An electron without spin moves in a two-dimensional crystal of plane group p4gm, with a model potential treated in plane waves. The glide $g_y$ reverses $y$ and shifts by half a lattice constant $a$ along both axes. On the line $k_y=0$ every state can be labelled by its glide eigenvalue $\lambda$. Wave vectors that differ by 1 on the horizontal axis are physically the same.

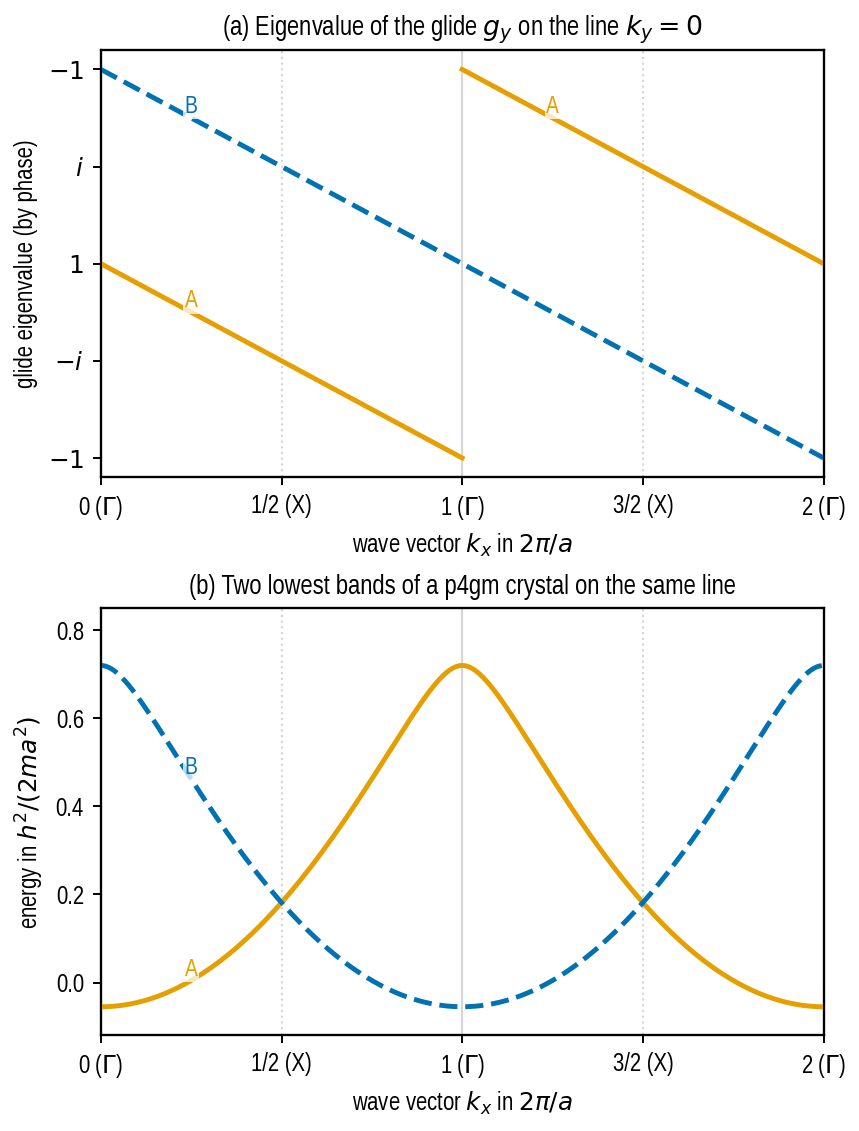

**1. Why do the lines in (a) have the slope they have?**

Applying the glide twice undoes the reflection and leaves a translation by $a$ along $x$. With $k_x$ in units of $2\pi/a$, this means $\lambda^2=e^{-2\pi i k_x}$, so $\lambda=\pm e^{-i\pi k_x}$. Over one zone the phase of $\lambda^2$ turns once, but that of $\lambda$ only half a turn. Follow A from 0 to 1: it arrives with the eigenvalue that B had at the start.

**2. Cover the dashed curve in (b). Can you find B's energy at $k_x=0.2$?**

Yes: read the solid curve at 1.2. Moving by one zone turns label A into label B, so $E_B(k_x)=E_A(k_x+1)$. Uncover B and compare the heights. One curve, followed over two zones, contains both bands.

**3. Could a different potential with the same symmetry separate the two bands everywhere on this line?**

No. Compare which colour is lower at 0 and at 1. The shift rule makes $E_A-E_B$ change sign over one zone, so the continuous curves must meet. Where they meet, their glide eigenvalues differ, and a potential that respects the glide cannot mix them.

The half-turn rotation fixes the place. It takes $k_x$ to $-k_x$ and keeps each branch, so $E_A(\tfrac12)=E_A(-\tfrac12)=E_B(\tfrac12)$.

**4. Now keep the glide, but break every symmetry that reverses $k_x$, including time reversal. What survives of the crossing?**

Its existence survives, but its position is no longer fixed. The sign change in answer 3 used only the glide and the shift by one zone. The equality at X also needed a partner at $-k_x$. The meeting point may therefore slide away from the dotted line, but it cannot vanish.

**5. A three-dimensional crystal has a screw axis: a quarter turn combined with a shift by $c/4$, where $c$ is the period along the axis. How many bands must hang together along the axis, without spin? What if the shift is $c/2$?**

Four screws make a translation by $c$, so $\lambda^4=e^{-ikc}$. One zone, $k\to k+2\pi/c$, multiplies $\lambda$ by $-i$, and only four zones restore it. A set of bands separated from all others along this line must hold all four labels equally often, so its size is a multiple of four.

For the shift $c/2$, one zone multiplies $\lambda$ by $-1$. Labels are exchanged in pairs, as in (a), and the smallest set required by the screw has two bands.